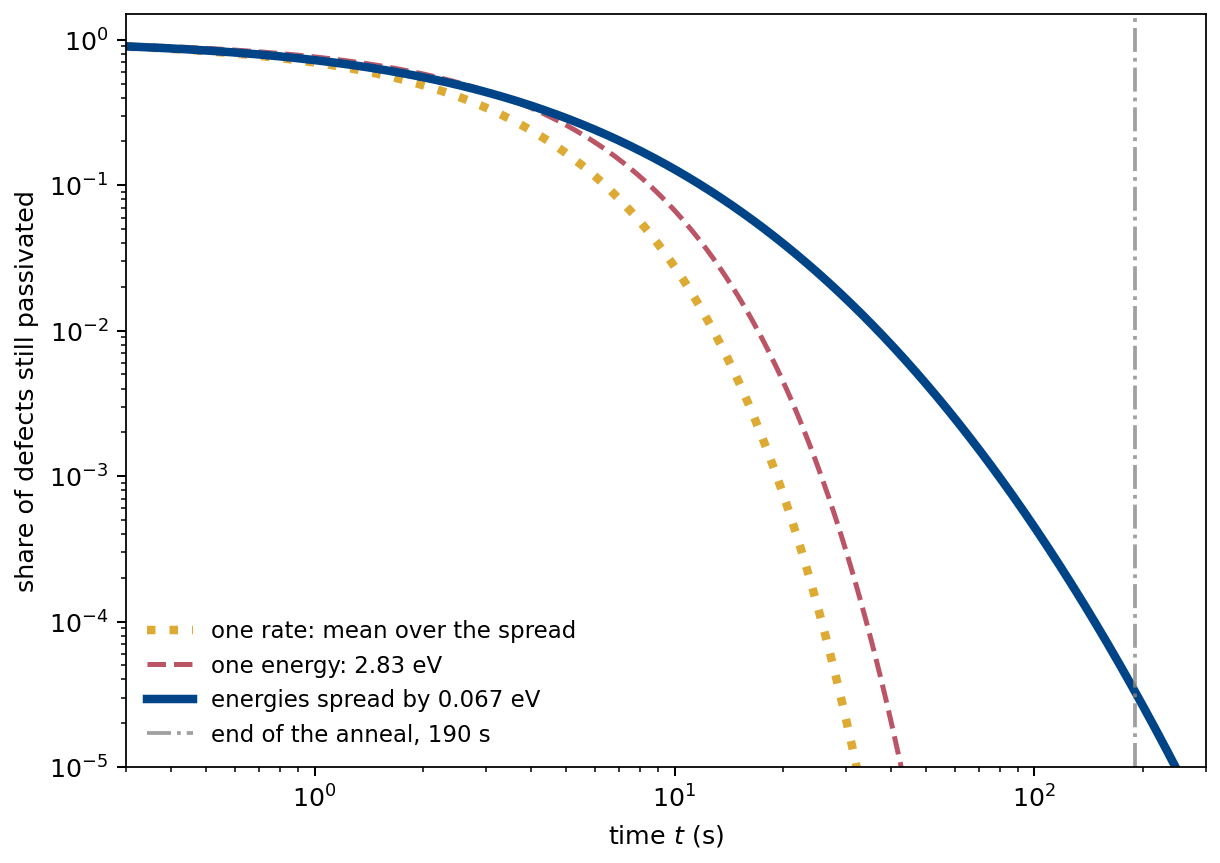

Hydrogen can bind to defects at an interface and make them electrically inactive: it passivates them. Here a model interface is heated to 1030 K in vacuum, so hydrogen leaves and none returns. The curves show the calculated share of defects that still hold their hydrogen. How much does it matter that the defects don't all bind it equally strongly?

**1. Read the axes as factors.** Each labelled step, along either axis, is a factor of ten. A vertical gap between two curves is therefore a ratio of shares, and a horizontal gap is a ratio of times. Equal gaps mean equal ratios, even when the actual amounts are tiny.

**2. Calibrate on the simplest curve.** The dashed curve gives every defect the same release energy, 2.83 eV, and so the same rate $k$. The share left after time $t$ is $e^{-kt}$, which equals 0.37 when $t = 1/k$. Go down the dashed curve to 0.37 and read the time: a little under 4 s, so $k \approx 0.27$ per second. On a logarithmic time axis, this plain exponential decay bends downwards ever more steeply.

**3. Compare the early part.** For the solid curve, the energies follow a bell curve centred on 2.83 eV with a standard deviation of 0.067 eV. Up to about 5 s it stays close to the dashed curve, never more than 0.04 away in share. For a question such as "when is half the hydrogen gone?", the spread is negligible.

There is a small effect hidden in the thickness of the lines. At 0.3 s, the solid curve has lost 9.8% of its hydrogen and the dashed one 7.8%. Weakly bound hydrogen leaves quickly and raises the average rate, so the solid curve starts out like the dotted one, which uses that average throughout. It then leaves the dotted curve because the fast sites empty first.

**4. Compare the late part, in both directions.** At 10 s, read the solid and dashed curves vertically: their ratio is already about two. Now read horizontally along the bottom edge, where one defect in 100,000 is still passivated. Divide the two arrival times, both counted from the start of heating, and you find that the spread makes it take nearly six times as long to get down to this level.

**5. Turn a slope into an energy.** Between 100 s and the grey line at 190 s, the solid curve falls by a factor of roughly 14. The average rate among the survivors is therefore about

$$k_{\text{late}} \approx \frac{\ln 14}{90\ \text{s}} \approx 0.029\ \text{s}^{-1},$$

some nine times slower than $k$. Rates depend on energy through $e^{-E/k_\mathrm{B}T}$, where $E$ is the release energy, $k_\mathrm{B}$ is Boltzmann's constant and $T$ the temperature. At 1030 K, $k_\mathrm{B}T$ is 0.089 eV, so a ninefold slowdown corresponds to

$$\Delta E \approx 0.089\ \text{eV} \times \ln 9 \approx 0.20\ \text{eV}.$$

That is three standard deviations above the centre. The end of the solid curve is governed by rare, strongly binding sites, and it depends on the assumption that the bell shape holds that far out.

**6. Ask what the ratio is a ratio of.** At the grey line, the dashed curve has long left the picture. Its formula gives $e^{-0.27 \times 190} \approx 5\times10^{-23}$. Read the solid curve there and compare: the spread has raised the surviving share by a factor of nearly $10^{18}$.

Yet the share of defects that have *lost* their hydrogen is above 99.99% in both cases. To see which view matters, multiply by the number of defects, $5.5\times10^{12}$ per cm². Your reading from the solid curve becomes nearly two hundred million passivated defects per cm²; the single-energy formula leaves effectively none.

So the size of the effect depends on the quantity you need:

| Question | Effect of the spread |
|---|---|
| Time to lose half the hydrogen | negligible |
| Share still passivated at 10 s | factor of about two |
| Time until one in 100,000 remains | factor of nearly six |
| Share that has lost hydrogen by 190 s | negligible |
| Number still passivated at 190 s | decisive |